\section*{Appendix: Screening ellipse and pair-potential series of the second-neighbour MEAM}

\subsection*{1. Premises}

The modified embedded-atom method (MEAM) assigns to atom $i$ of a one-component solid the energy
\begin{equation}
E_i=F(\bar\rho_i)+\frac12\sum_{j\ne i}S_{ij}\,\phi(r_{ij}),
\label{eq:energy}
\end{equation}
where $F$ is the embedding function, $\bar\rho_i$ the background density, $\phi$ the pair potential and $S_{ij}$ the screening factor of the bond $ij$, of length $r_{ij}$. The pair potential is determined by the following four premises and by a decay condition stated in Section 5.

(i) \emph{Screening.} Each third atom $k$ is assigned a number $C_{ikj}$, the parameter of the ellipse constructed in Section 2, and
\begin{equation}
S_{ij}=\prod_{k\ne i,j}s(C_{ikj}),\qquad
s(C)=\begin{cases}0,&\xi\le0,\\ \left[1-(1-\xi)^4\right]^2,&0<\xi<1,\\ 1,&\xi\ge1,\end{cases}
\label{eq:screen}
\end{equation}
with $\xi=(C-C_{\min})/(C_{\max}-C_{\min})$ and $0\le C_{\min}<C_{\max}\le3$. An atom that does not lie strictly inside the slab bounded by the planes through $i$ and $j$ normal to the bond contributes the factor 1.

(ii) \emph{Density and embedding.} With atomic densities $g_l(r)=\exp[-\beta_l(r/R_e-1)]$, where $\beta_l>0$ and $R_e$ is the equilibrium nearest-neighbour distance,
\begin{equation}
\bar\rho_i^{\,2}=\sum_{l=0}^{3}t_lc_l\sum_{j,k\ne i}S_{ij}S_{ik}\,g_l(r_{ij})\,g_l(r_{ik})\,P_l(\cos\theta_{jik}).
\label{eq:density}
\end{equation}
Here $P_l$ is a Legendre polynomial, $\theta_{jik}$ is the angle at $i$, the terms $j=k$ are included, $(c_0,c_1,c_2,c_3)=(1,1,2/3,2/5)$, $t_0=1$ and the other weights $t_l$ are non-negative. The embedding function is
\begin{equation}
F(\bar\rho)=AE_c\,z\ln z,\qquad z=\bar\rho/\bar\rho_e,
\label{eq:embed}
\end{equation}
where $A$ is a constant, $E_c$ the cohesive energy and $\bar\rho_e$ the density in the reference crystal at equilibrium.

(iii) \emph{Reference crystal.} This is a static bcc, fcc or diamond crystal, scaled uniformly, with $Z_1$ first neighbours at distance $R$ and $Z_2$ second neighbours at distance $aR$, $a>1$. At every $R$ the sums in Eqs.~\eqref{eq:energy} and \eqref{eq:density} are restricted to these two shells, while all atoms take part in the product \eqref{eq:screen}. No radial cutoff is applied.

(iv) \emph{Equation of state.} For all $R>0$ the energy per atom of the reference crystal has the Rose form
\begin{equation}
E_u(R)=-E_c(1+\eta)e^{-\eta},\qquad \eta=\alpha\left(\frac{R}{R_e}-1\right).
\label{eq:rose}
\end{equation}
Differentiation gives $E_u'(R_e)=0$ and $E_u''(R_e)=\alpha^2E_c/R_e^2$. Since the volume per atom $\Omega$ is proportional to $R^3$, the bulk modulus at equilibrium is $B=\Omega\,d^2E_u/d\Omega^2=R_e^2E_u''(R_e)/(9\Omega_e)$, so that
\begin{equation}
\alpha=\sqrt{9B\Omega_e/E_c}.
\label{eq:alpha}
\end{equation}

\subsection*{2. The screening ellipse}

Write $r=r_{ij}$. In the plane of the three atoms put $i$ at $(-r/2,0)$, $j$ at $(r/2,0)$ and $k$ at $(x,y)$, with $|x|<r/2$. The ellipses
\begin{equation}
x^2+\frac{y^2}{C}=\frac{r^2}{4}
\end{equation}
have the bond as one axis and the semi-axis $\sqrt C\,r/2$ across it. The one that passes through $k$ has
\begin{equation}
C=\frac{y^2}{r^2/4-x^2},
\label{eq:Cxy}
\end{equation}
which also defines $C=0$ for an atom on the bond. By Eq.~\eqref{eq:screen}, an atom inside the ellipse $C_{\min}$ removes the bond and an atom outside the ellipse $C_{\max}$ leaves it unchanged.

To express $C$ through distances, use $r_{ik}^2=(x+r/2)^2+y^2$ and $r_{kj}^2=(x-r/2)^2+y^2$, and define $X_\pm=(r_{ik}^2\pm r_{kj}^2)/r^2$. Subtracting and adding the two squared distances gives
\begin{equation}
X_-=\frac{2x}{r},\qquad X_+=\frac{2(x^2+y^2)}{r^2}+\frac12 .
\end{equation}
Hence $r^2/4-x^2=r^2(1-X_-^2)/4$ and $y^2=r^2(2X_+-X_-^2-1)/4$, and Eq.~\eqref{eq:Cxy} becomes
\begin{equation}
C_{ikj}=\frac{2X_+-X_-^2-1}{1-X_-^2},\qquad |X_-|<1 .
\label{eq:CX}
\end{equation}
This depends on ratios of distances alone. Every screening factor of the reference crystal is therefore independent of $R$.

A lower bound on $C$ identifies the atoms that can screen. Suppose that $k$ lies in the slab and is at least a distance $r$ from both ends, and take $x\ge0$ without loss of generality. From $r_{kj}\ge r$ it follows that $y^2\ge r^2-(r/2-x)^2=(r/2+x)(3r/2-x)$, and so
\begin{equation}
C\ge\frac{3r/2-x}{r/2-x}=1+\frac{r}{r/2-x}\ge3 .
\label{eq:bound}
\end{equation}
Because $C_{\max}\le3$, such an atom contributes the factor 1. An atom that screens a bond must thus be closer to one of its ends than the bond is long. No atom meets this condition for a first-neighbour bond, which consequently has $S_{ij}=1$.

\subsection*{3. Screening of the second-neighbour bond}

By Eq.~\eqref{eq:bound}, an atom that screens a bond of length $aR$ is a first neighbour of $i$ or of $j$. In all three crystals the plane bisecting this bond is a mirror plane, so it suffices to examine the first neighbours of $i$. Put $i$ at the origin, $j$ at $\mathbf d$ and $k$ at $\mathbf u$; the slab is then $0<\mathbf u\cdot\mathbf d<d^2$. Let $L$ be the edge of the cubic cell.

In bcc, in units of $L/2$, take $\mathbf d=(2,0,0)$. Of the eight first neighbours $(\pm1,\pm1,\pm1)$, the four atoms $(1,\pm1,\pm1)$ lie in the slab. In fcc, with the same unit and the same $\mathbf d$, the first neighbours in the slab are the four atoms $(1,\pm1,0)$ and $(1,0,\pm1)$. In diamond, in units of $L/4$, take $\mathbf d=(2,2,0)$. The first neighbours $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$ give $\mathbf u\cdot\mathbf d=4,0,0,-4$, while $d^2=8$, so one of them lies in the slab.

Each of the atoms found has $\mathbf u\cdot\mathbf d=d^2/2$. It lies on the bisecting plane and is a first neighbour of both ends, $r_{ik}=r_{kj}=R$. Then $X_-=0$ and $X_+=2/a^2$, and Eq.~\eqref{eq:CX} gives
\begin{equation}
C=\frac{4}{a^2}-1 .
\label{eq:Csym}
\end{equation}
All second-neighbour bonds of a crystal are equivalent by symmetry. With $m$ common first neighbours, their screening factor is
\begin{equation}
S=\left[s\!\left(\frac{4}{a^2}-1\right)\right]^m .
\label{eq:S}
\end{equation}
The coordinates above give $a^2=d^2/u^2$ and the following values.
\begin{center}
\begin{tabular}{lccccc}
\hline
Crystal & $Z_1$ & $Z_2$ & $a^2$ & $m$ & $C$\\
\hline
bcc & 8 & 6 & $4/3$ & 4 & 2\\
fcc & 12 & 6 & 2 & 4 & 1\\
diamond & 4 & 12 & $8/3$ & 1 & $1/2$\\
\hline
\end{tabular}
\end{center}
Second neighbours contribute, $S>0$, if and only if $C_{\min}$ is less than the entry in the last column.

In diamond the restriction to two shells in premise (iii) is an assumption separate from screening, as the third-neighbour bond $\mathbf d=(3,1,-1)$, $d^2=11$, shows. The first and second neighbours of $i$ in its slab are $(1,1,1)$, $(1,-1,-1)$, $(2,0,-2)$, $(2,2,0)$, $(2,0,2)$, $(2,-2,0)$ and $(0,2,-2)$. The inversion $\mathbf u\to\mathbf d-\mathbf u$, a symmetry of the crystal, yields those of $j$: it permutes the first four and generates three new atoms from the last three. Four atoms thus have squared distances 3 and 8 from the ends, and six have 8 and 11. Equation~\eqref{eq:CX} gives $C=1$ and $C=18/7$ respectively, so that
\begin{equation}
S_3=[s(1)]^4\,[s(18/7)]^6 .
\label{eq:S3}
\end{equation}
This is positive whenever $S$ is. The pair potential derived below belongs to the model in which premise (iii) omits this shell.

\subsection*{4. The equation for the pair potential}

By the addition theorem, the double sum in Eq.~\eqref{eq:density} equals $4\pi/(2l+1)$ times $\sum_\mu|\sum_jS_{ij}g_l(r_{ij})Y_{l\mu}(\hat{\mathbf r}_{ij})|^2$. Each shell therefore enters through its moments $\sum_jY_{l\mu}(\hat{\mathbf r}_{ij})$. Those with $l=1$ and $l=2$ vanish, because every shell has at least tetrahedral symmetry, which leaves no nonzero vector or traceless symmetric second-rank tensor invariant. Those with $l=3$ vanish for a shell that is invariant under inversion, as are both shells of bcc and fcc and the second shell of diamond. In the first shell of diamond, distinct bonds meet at $\cos\theta=-1/3$, and $P_3(-1/3)=11/27$. Its angular factor is
\begin{equation}
\sigma=\frac25\left[4+12\cdot\frac{11}{27}\right]=\frac{32}{9}.
\end{equation}
With $\sigma=0$ for bcc and fcc, the density of the reference crystal is
\begin{equation}
\bar\rho(R)=\sqrt{\left[Z_1g_0(R)+Z_2S\,g_0(aR)\right]^2+\sigma t_3\,g_3(R)^2},
\label{eq:rhoR}
\end{equation}
and $\bar\rho_e=\bar\rho(R_e)$. Equating the energy \eqref{eq:energy} to the equation of state \eqref{eq:rose} gives
\begin{equation}
E_u(R)=F(\bar\rho(R))+\frac{Z_1}{2}\phi(R)+\frac{Z_2S}{2}\phi(aR).
\label{eq:balance}
\end{equation}
Define the known function $\psi$ and the constant $q$ by
\begin{equation}
\psi(R)=\frac{2}{Z_1}\left[E_u(R)-F(\bar\rho(R))\right],\qquad q=\frac{Z_2S}{Z_1}.
\label{eq:psi}
\end{equation}
Equation~\eqref{eq:balance} then reads
\begin{equation}
\psi(R)=\phi(R)+q\,\phi(aR).
\label{eq:functional}
\end{equation}
For $S=0$ its solution is $\phi=\psi$. In what follows $q>0$.

\subsection*{5. Solution by a series}

Since $q$ is independent of $R$, Eq.~\eqref{eq:functional} holds with the same coefficient at $aR$, $a^2R$ and so on. Inserting $\phi(aR)=\psi(aR)-q\phi(a^2R)$ into $\phi(R)=\psi(R)-q\phi(aR)$, and repeating the step, gives by induction
\begin{equation}
\phi(R)=\phi_N(R)+(-q)^{N+1}\phi(a^{N+1}R),
\label{eq:iterate}
\end{equation}
where
\begin{equation}
\phi_N(R)=\sum_{n=0}^{N}T_n(R),\qquad T_n(R)=(-q)^n\psi(a^nR).
\end{equation}
We impose the decay condition
\begin{equation}
\lim_{N\to\infty}q^N\phi(a^NR)=0\quad\text{for every }R>0 .
\label{eq:decay}
\end{equation}
The remainder in Eq.~\eqref{eq:iterate} then tends to zero, so there is at most one such solution, namely
\begin{equation}
\phi(R)=\sum_{n=0}^{\infty}\left(-\frac{Z_2S}{Z_1}\right)^{n}\psi(a^nR).
\label{eq:series}
\end{equation}
It remains to show that this series converges, obeys Eq.~\eqref{eq:decay} and solves Eq.~\eqref{eq:functional}.

\emph{Convergence.} By Eq.~\eqref{eq:rhoR}, $\bar\rho(R)$ is bounded by a constant times $e^{-\beta R/R_e}$, with $\beta=\min(\beta_0,\beta_3)$. For $0<z\le1$ one has $|z\ln z|\le(2/e)\sqrt z$, since $\sqrt z\,|\ln z|$ is largest at $z=e^{-2}$. The function $E_u$ is a linear factor times $e^{-\alpha R/R_e}$, and $\psi$ is continuous. For any $R_0>0$ and $0<\kappa<\min(\alpha,\beta/2)/R_e$ there is thus a constant $K$ such that $|\psi(R)|\le Ke^{-\kappa R}$ for $R\ge R_0$. On this range
\begin{equation}
|T_n(R)|\le Ke^{-\kappa R}\,q^n e^{-\kappa(a^n-1)R_0}.
\end{equation}
The ratio of successive bounds is $q\exp[-\kappa(a-1)a^nR_0]$, which tends to zero. The series therefore converges absolutely and uniformly on $R\ge R_0$ for every $q$, including $q\ge1$. Summing the bounds shows that $|\phi(R)|$ is at most a constant times $e^{-\kappa R}$, which implies Eq.~\eqref{eq:decay}.

\emph{Verification and truncation.} Because $qT_n(aR)=-T_{n+1}(R)$, the partial sums telescope:
\begin{equation}
\phi_N(R)+q\,\phi_N(aR)=\psi(R)-T_{N+1}(R).
\label{eq:telescope}
\end{equation}
The last term vanishes as $N\to\infty$, so the series solves Eq.~\eqref{eq:functional}. If $\phi_N$ replaces $\phi$ on the right of Eq.~\eqref{eq:balance}, the resulting energy per atom $E^{(N)}$ differs from the equation of state by
\begin{equation}
E^{(N)}(R)-E_u(R)=-\frac{Z_1}{2}\,T_{N+1}(R).
\label{eq:error}
\end{equation}

\emph{Role of the decay condition.} The function
\begin{equation}
h(R)=\left(\frac{R}{R_e}\right)^{-\nu}\cos\frac{\pi\ln(R/R_e)}{\ln a},\qquad \nu=\frac{\ln q}{\ln a},
\end{equation}
satisfies $q\,h(aR)=-h(R)$, so any multiple of it can be added to a solution of Eq.~\eqref{eq:functional}. For $q>1$ it vanishes at infinity, and the requirement $\phi\to0$ would leave the potential undetermined. Condition \eqref{eq:decay} excludes it, since $q^N|h(a^NR)|=|h(R)|$.

\subsection*{6. Illustration: a model of diamond-structure Ge}

We take the compiled bulk modulus of Ge, $B=75.8$~GPa (Toher 2017). The other parameters are assumed: $R_e=2.45$~\AA, $E_c=3.9$~eV, $A=0.5$, $\beta_0=4$, $\beta_3=5$, $t_3=5$, $C_{\min}=0.2$ and $C_{\max}=2.8$. The results are those of this two-shell model.

The cubic cell has edge $L=4R_e/\sqrt3$ and contains eight atoms, so $\Omega_e=22.64$~\AA$^3$, and Eq.~\eqref{eq:alpha} gives $\alpha=4.97$. The single screening atom of a second-neighbour bond has $C=1/2$, which corresponds to $\xi=0.115$. Hence $S=0.150$ and $q=3S=0.451$. The third shell, omitted by premise (iii), would have $S_3=0.124$ by Eq.~\eqref{eq:S3}. Equation~\eqref{eq:rhoR} gives $\bar\rho_e=5.91$. Since $F(\bar\rho_e)=0$, the leading term of the series at $R=R_e$ is $\psi(R_e)=-E_c/2$. The first four terms, with $a=\sqrt{8/3}$, are as follows.
\begin{center}
\begin{tabular}{ccrrr}
\hline
$n$ & $a^nR_e$ (\AA) & $\psi(a^nR_e)$ (meV) & $T_n$ (meV) & $\phi_n(R_e)$ (meV)\\
\hline
0 & $2.45$ & $-1950.000$ & $-1950.000$ & $-1950.000$\\
1 & $4.00$ & $-179.458$ & $80.892$ & $-1869.108$\\
2 & $6.53$ & $1.466$ & $0.298$ & $-1868.810$\\
3 & $10.67$ & $0.012$ & $-0.001$ & $-1868.811$\\
\hline
\end{tabular}
\end{center}
By Eq.~\eqref{eq:error}, truncation at $N=0$, 1 and 2 misses the equilibrium energy by $-161.8$, $-0.596$ and $0.0021$~meV per atom respectively. Summing through $n=4$ gives $\phi(R_e)=-1.8688$~eV and $\phi(aR_e)=-0.1801$~eV. In Eq.~\eqref{eq:balance} the first shell then contributes $2\phi(R_e)=-3.738$~eV and the second $6S\phi(aR_e)=-0.162$~eV. Their sum, $-3.900$~eV per atom, reproduces the prescribed energy $-E_c$.

Summing the series \eqref{eq:series} at other distances gives the whole pair potential, plotted through $n=4$ together with the partial sums $\phi_0=\psi$ and $\phi_1$ for the same parameters ($q=0.451$), with the equilibrium radii of the two shells marked. The leading term $\psi$ lies below $\phi$ by 81~meV at $R_e$, and the gap widens under compression, as the second-neighbour distance $aR$ moves into the well of $\psi$. The single correction $T_1=-q\,\psi(aR)$ removes nearly all of this difference, so that $\phi_1$ almost coincides with $\phi$ over the range shown.

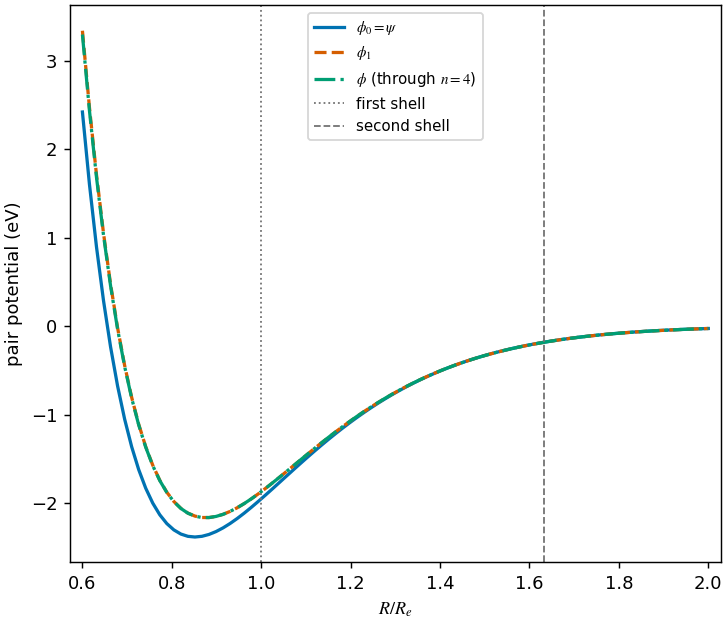

